\section*{Normal ordering to a determinant that is not Hartree--Fock}

The attempt below is \textbf{wrong}: it drops the Fock matrix elements between occupied and empty orbitals of a six-site Hubbard ring, although its reference determinant is not a Hartree--Fock solution. At each prompt, work out the answer before reading on.

\subsection*{Conventions}

Let $p^\dagger$ and $p$ create and annihilate a fermion in the spin orbital $p$ of an orthonormal basis, and let
\begin{equation}
H=\sum_{pq}h_{pq}\,p^\dagger q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,p^\dagger q^\dagger s\,r .
\label{eq:H}
\end{equation}
Here $\langle pq\|rs\rangle=\langle pq|v|rs\rangle-\langle pq|v|sr\rangle$, and in $\langle pq|v|rs\rangle$ the first particle is in $p$ and $r$. The interaction $v$ is symmetric in the two particles, so $\langle pq\|rs\rangle$ changes sign under $p\leftrightarrow q$ and under $r\leftrightarrow s$.

The Fermi vacuum $\Phi$ is a single determinant. The indices $i,j$ label its occupied orbitals, $a,b$ its empty ones, and $p,q,r,s$ either kind; the imaginary unit is $\mathrm{i}$. The operators $a$ and $i^\dagger$ annihilate $\Phi$. Braces denote normal order: these operators are moved to the right of all $a^\dagger$ and $i$, with the sign of the permutation. A normal-ordered product therefore has zero expectation value in $\Phi$. The contraction of two operators is their expectation value in $\Phi$, and the nonzero contractions are
\begin{equation}
\langle i^\dagger j\rangle=\delta_{ij},\qquad \langle a\,b^\dagger\rangle=\delta_{ab}.
\label{eq:contr}
\end{equation}
Define the reference energy, the Fock matrix and the normal-ordered interaction by
\begin{equation}
\begin{aligned}
E_0&=\sum_i h_{ii}+\frac12\sum_{ij}\langle ij\|ij\rangle,\\
f_{pq}&=h_{pq}+\sum_i\langle pi\|qi\rangle,\\
V_N&=\frac14\sum_{pqrs}\langle pq\|rs\rangle\,\{p^\dagger q^\dagger s\,r\}.
\end{aligned}
\label{eq:defs}
\end{equation}

The ring has sites $x=0,\dots,5$, counted modulo 6, and three electrons of each spin $\sigma$. With $t>0$, $U\ge0$ and $n_{x\sigma}=c^\dagger_{x\sigma}c_{x\sigma}$,
\begin{equation}
H=-t\sum_{x\sigma}\left(c^\dagger_{x\sigma}c_{x+1,\sigma}+c^\dagger_{x+1,\sigma}c_{x\sigma}\right)+U\sum_x n_{x\uparrow}n_{x\downarrow}.
\label{eq:ring}
\end{equation}
Group the sites into three dimers $m=0,1,2$, with bonding and antibonding orbitals
\begin{equation}
|B_m\rangle=\frac{|2m\rangle+|2m+1\rangle}{\sqrt2},\qquad
|A_m\rangle=\frac{|2m\rangle-|2m+1\rangle}{\sqrt2}.
\end{equation}
Form $|B_k\rangle=3^{-1/2}\sum_m e^{\mathrm{i}km}|B_m\rangle$, and likewise $|A_k\rangle$, for $k=0,\pm2\pi/3$. The reference $\Phi$ has the three $B_k$ filled with both spins and the three $A_k$ empty. The quantity sought is the ground-state energy through order $U^2$.

\subsection*{The wrong attempt}

\textbf{Step 1.} The hopping acts as $h|x\rangle=-t|x-1\rangle-t|x+1\rangle$, which gives
\begin{equation}
\begin{aligned}
h|B_m\rangle&=-t|B_m\rangle-\tfrac t2\big(|B_{m-1}\rangle+|B_{m+1}\rangle\big)+\tfrac t2\big(|A_{m-1}\rangle-|A_{m+1}\rangle\big),\\
h|A_m\rangle&=t|A_m\rangle+\tfrac t2\big(|A_{m-1}\rangle+|A_{m+1}\rangle\big)-\tfrac t2\big(|B_{m-1}\rangle-|B_{m+1}\rangle\big).
\end{aligned}
\label{eq:hop}
\end{equation}
The diagonal elements of $h$ are thus $-\eta_k$ for $B_k$ and $+\eta_k$ for $A_k$, where $\eta_k=t(1+\cos k)$. This is $2t$ at $k=0$ and $t/2$ at $k=\pm2\pi/3$.

\paragraph{Predict.} What is the density of each spin on a site, and what is $E_0$?

\medskip
Each site belongs to one bonding orbital, so $\langle n_{x\sigma}\rangle=1/2$. The two spins are uncorrelated in $\Phi$, and each site contributes $U/4$:
\begin{equation}
E_0=-2\sum_k\eta_k+6\cdot\frac U4=-6t+\frac32U .
\label{eq:E0}
\end{equation}

\textbf{Step 2.} For equal spins the direct and exchange terms of the on-site interaction cancel. An electron therefore feels $U$ times the density of the opposite spin, and removing the contractions from $n_{x\uparrow}n_{x\downarrow}$ subtracts each density's mean:
\begin{equation}
f=h+\frac U2,\qquad V_N=U\sum_x\left(n_{x\uparrow}-\tfrac12\right)\left(n_{x\downarrow}-\tfrac12\right).
\label{eq:fV}
\end{equation}

\textbf{Step 3.} Take the diagonal elements $f_{pp}=U/2\mp\eta_k$ as orbital energies, and take the Hamiltonian to be
\begin{equation}
H'=E_0+\sum_p f_{pp}\{p^\dagger p\}+V_N\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\textbf{Step 4.} For six electrons $\sum_p\{p^\dagger p\}=0$, so the constant $U/2$ drops out of the one-body term. That term has $\Phi$ as its nondegenerate ground state. Apply Rayleigh--Schr\"odinger perturbation theory in $V_N$, whose first-order contribution vanishes by normal order.

\paragraph{Predict.} Which determinants does $V_N$ reach from $\Phi$?

\medskip
A surviving term contains no operator that annihilates $\Phi$. It lifts an up electron from $B_{k_1}$ to $A_{k_3}$ and a down electron from $B_{k_2}$ to $A_{k_4}$. Each orbital has modulus $1/\sqrt6$ on each site, and the signs of the two $A$ orbitals cancel. The site sum gives an amplitude of modulus $U/6$ if $k_1+k_2=k_3+k_4$ modulo $2\pi$, and zero otherwise.

The excitation energy is $w+w'$, with the pair energies $w=\eta_{k_1}+\eta_{k_2}$ and $w'=\eta_{k_3}+\eta_{k_4}$. For total momentum zero the pair energy is $4t$ once and $t$ twice. For each total momentum $\pm2\pi/3$ it is $5t/2$ twice and $t$ once. Summing $-(U/6)^2/(w+w')$ gives $-\gamma'U^2/t$, where
\begin{equation}
\gamma'=\frac1{36}\left[\left(\frac18+\frac45+2\right)+2\left(\frac45+\frac87+\frac12\right)\right]=0.2170.
\end{equation}
The attempt ends with
\begin{equation}
E'=-6t+\frac32U-\gamma'\frac{U^2}{t}+O(U^3/t^2)\qquad\text{(wrong)}.
\label{eq:Ewrong}
\end{equation}

\subsection*{The symptom}

\paragraph{Predict.} For which $U$ can you check this energy without perturbation theory, and what should it be there?

\medskip
At $U=0$ the ring is diagonal in the plane waves $e^{\mathrm{i}\pi lx/3}/\sqrt6$, with integer $l$ modulo 6 and energies $-2t\cos(\pi l/3)$. The levels are $-2t,-t,-t,t,t,2t$. Filling the lowest three with both spins gives $-8t$, whereas Eq.~\eqref{eq:Ewrong} gives $-6t$. Rewriting an operator in normal order cannot change its eigenvalues, so $H'$ is not $H$.

\paragraph{Predict.} The ring is unchanged by a shift of one site. Is $H'$?

\medskip
Let $P$ project on the bonding orbitals, and put $Q=1-P$. Then $S=P-Q$ exchanges the two sites of each dimer. Since $h$ does not mix different $k$, keeping its diagonal in Step 3 amounts to keeping $PhP+QhQ$. Writing out the braces in Eq.~\eqref{eq:wrong} gives
\begin{equation}
H'=\sum_{pq}h'_{pq}\,p^\dagger q+U\sum_x n_{x\uparrow}n_{x\downarrow},\qquad
h'=PhP+QhQ=\tfrac12(h+ShS).
\label{eq:hprime}
\end{equation}
The exchange $S$ preserves the bonds inside the dimers and turns the bonds $(1,2)$, $(3,4)$, $(5,0)$ into $(0,3)$, $(2,5)$, $(4,1)$. Thus $H'$ has hopping $t$ inside the dimers, $t/2$ on the ring bonds between them, and $t/2$ between opposite sites. It has lost the one-site shift symmetry and gained three bonds that Eq.~\eqref{eq:ring} does not contain.

\subsection*{The faulty line}

\paragraph{Predict.} Which step assumed something about $\Phi$ that was never checked?

\medskip
The faulty line is Eq.~\eqref{eq:wrong} in Step 3, which assumes that $f$ is diagonal. Rotations among the occupied orbitals, or among the empty ones, leave $\Phi$ unchanged up to a phase and can diagonalise those two blocks. They multiply the block $f_{ai}$ by unitary matrices and so cannot turn a nonzero block into zero.

For the singly excited determinant $\Phi_i^a=a^\dagger i\,\Phi$, the Slater--Condon rules give $\langle\Phi_i^a|H|\Phi\rangle=f_{ai}$. Adding a small complex multiple $\theta$ of orbital $a$ to orbital $i$ produces the determinant $\Phi+\theta\Phi_i^a$, with energy
\begin{equation}
E(\theta)=E_0+2\,\mathrm{Re}\,(\theta^*f_{ai})+O(|\theta|^2).
\end{equation}
The energy is stationary, which is the Hartree--Fock condition, if and only if all $f_{ai}$ vanish. This is Brillouin's theorem.

To test the condition, Fourier transform Eq.~\eqref{eq:hop} with all its terms. For each $k$ and each spin, in the basis $(B_k,A_k)$,
\begin{equation}
f(k)=\frac U2+\begin{pmatrix}-\eta_k&-\mathrm{i}t\sin k\\ \mathrm{i}t\sin k&\eta_k\end{pmatrix}.
\label{eq:block}
\end{equation}
At $k=\pm2\pi/3$ the discarded element has modulus $\sqrt3\,t/2$, so $\Phi$ is not a Hartree--Fock determinant. Checking $E_0$ would not have exposed the slip, because the discarded operator has zero expectation value in $\Phi$.

\subsection*{The mended derivation}

Put $\nu_p=1$ for an occupied orbital and $\nu_p=0$ for an empty one. Equation~\eqref{eq:contr} gives $\langle p^\dagger q\rangle=\nu_p\delta_{pq}$. The particle contraction $\langle a\,b^\dagger\rangle$ does not arise in Eq.~\eqref{eq:H}, where the creators stand to the left. Wick's theorem writes a product as its normal-ordered form plus all terms with one or more contractions. For the one-body term,
\begin{equation}
p^\dagger q=\{p^\dagger q\}+\nu_p\delta_{pq}.
\label{eq:wick1}
\end{equation}

\paragraph{Predict.} How many single and double contractions does $p^\dagger q^\dagger s\,r$ have, and with which signs?

\medskip
Either creator can pair with either annihilator, giving four single and two double contractions. Each exchange needed to bring partners together contributes a minus sign:
\begin{equation}
\begin{aligned}
p^\dagger q^\dagger s\,r={}&\{p^\dagger q^\dagger s\,r\}
+\nu_p\delta_{pr}\{q^\dagger s\}+\nu_q\delta_{qs}\{p^\dagger r\}\\
&-\nu_p\delta_{ps}\{q^\dagger r\}-\nu_q\delta_{qr}\{p^\dagger s\}
+\nu_p\nu_q(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}).
\end{aligned}
\end{equation}
Multiply by $\frac14\langle pq\|rs\rangle$ and sum. By antisymmetry and relabelling, each single contraction gives $\frac14\sum_{pqi}\langle pi\|qi\rangle\{p^\dagger q\}$, so the four together cancel the factor $\frac14$. The two double contractions give $\frac12\sum_{ij}\langle ij\|ij\rangle$. Adding the one-body term by means of Eq.~\eqref{eq:wick1} yields, with the definitions \eqref{eq:defs},
\begin{equation}
\boxed{H=E_0+\sum_{pq}f_{pq}\{p^\dagger q\}+\frac14\sum_{pqrs}\langle pq\|rs\rangle\{p^\dagger q^\dagger s\,r\}.}
\label{eq:normal}
\end{equation}
The premises are a Hamiltonian of the form \eqref{eq:H}, orthonormal orbitals and a single determinant $\Phi$. No stationarity was used, and $p$ and $q$ each run over occupied and empty orbitals. For the ring, the attempt therefore left out
\begin{equation}
H-H'=\sum_{ia}\left(f_{ai}\,a^\dagger i+f_{ia}\,i^\dagger a\right).
\end{equation}

\paragraph{Predict.} With this term restored, what is the lowest eigenvalue of the one-body part of Eq.~\eqref{eq:normal}?

\medskip
The eigenvalues of the block \eqref{eq:block} are $U/2\pm\sqrt{\eta_k^2+t^2\sin^2k}=U/2\pm2t\cos(k/2)$. Fill the lower level of each block and subtract $\sum_i f_{ii}$, as the braces require:
\begin{equation}
2\sum_k\left[\eta_k-2t\cos\frac k2\right]=2\left[0+2\left(\frac t2-t\right)\right]=-2t .
\end{equation}
At $U=0$ this takes the energy from $-6t$ to $-8t$ and removes the symptom.

Because $f=h+U/2$, the state just found is the plane-wave determinant $\tilde\Phi$ with $l=0,\pm1$ filled. It too has $\langle n_{x\sigma}\rangle=1/2$, so $V_N$ in Eq.~\eqref{eq:fV} is also normal-ordered with respect to $\tilde\Phi$ and gives nothing at first order.

\paragraph{Predict.} Does the second-order coefficient $\gamma'$ survive the repair?

\medskip
It does not, because the orbitals and their energies have changed. Label the empty plane waves $l+3$, with $l=0,\pm1$ and energies $2t\cos(\pi l/3)$. A double excitation has an amplitude of modulus $U/6$ if $l_1+l_2=l_3+l_4$, and zero otherwise. For total zero the pair energy is $4t$ once and $2t$ twice. For each total $\pm1$ it is $3t$ twice, and for each total $\pm2$ it is $2t$ once. The same sum as in Step 4 now gives
\begin{equation}
\gamma=\frac1{36}\left[\left(\frac18+\frac23+1\right)+2\cdot\frac23+2\cdot\frac14\right]=0.1007,
\end{equation}
and the mended energy is
\begin{equation}
E=-8t+\frac32U-\gamma\frac{U^2}{t}+O(U^3/t^2).
\label{eq:Eright}
\end{equation}

\subsection*{The size of the error}

Subtracting Eq.~\eqref{eq:Eright} from Eq.~\eqref{eq:Ewrong} gives
\begin{equation}
E'-E=2t-0.116\,\frac{U^2}{t}+O(U^3/t^2).
\end{equation}
For a model ring with the assumed parameters $t=2$ eV and $U=1$ eV, the contributions in eV are as follows.

\begin{center}
\begin{tabular}{lrr}
\hline
Contribution & Wrong & Mended\\
\hline
Reference energy $E_0$ & $-10.500$ & $-10.500$\\
One-body term & $0$ & $-4.000$\\
Second order in $U$ & $-0.108$ & $-0.050$\\
Sum & $-10.608$ & $-14.550$\\
\hline
\end{tabular}
\end{center}

Through second order the wrong energy is too high by $3.94$ eV, which is 27.1 percent of the magnitude of the mended energy. The lost one-body lowering is 79 times the mended second-order term.

The state is wrong as well. The lower eigenvector of Eq.~\eqref{eq:block} has weight $\frac12[1+\cos(k/2)]$ on $B_k$, which is 1 at $k=0$ and $3/4$ for each of the four spin orbitals with $k=\pm2\pi/3$. At $U=0$ the weight of $\Phi$ in the ground state is therefore $(3/4)^4=0.316$, where the attempt has 1.

\paragraph{Predict.} Could the higher orders in $U$ cancel the energy error at these parameters?

\medskip
The operator $U\sum_x n_{x\uparrow}n_{x\downarrow}$ is non-negative, so the ground-state energies of Eqs.~\eqref{eq:ring} and \eqref{eq:hprime} are no lower than their values at $U=0$. The variational principle, with $\tilde\Phi$ for $H$ and $\Phi$ for $H'$, bounds them from above:
\begin{equation}
-8t\le E\le-8t+\tfrac32U,\qquad -6t\le E'\le-6t+\tfrac32U .
\end{equation}
Hence $|E'-E-2t|\le3U/2$ without any expansion, and the error cannot vanish for $U<4t/3$. For the model parameters, dropping $f_{ia}$ and $f_{ai}$ raises the ground-state energy by at least $2.5$ eV and at most $5.5$ eV.

The variational bounds confine each ground-state energy to a wedge, plotted here against $U$ at $t=2$ eV together with the wrong and mended energies through order $U^2$. The two energies start $2t$ apart at $U=0$, and the larger curvature of $E'$ closes only a small part of that gap in the range shown. The wedges first touch at $U=4t/3$, where the upper bound on $E$ reaches $-6t$, so below that value no higher order can bring $E'$ down to $E$.

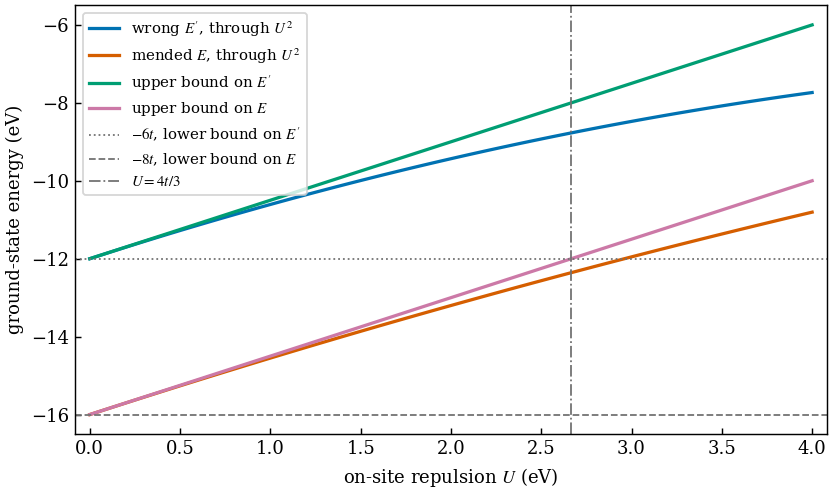

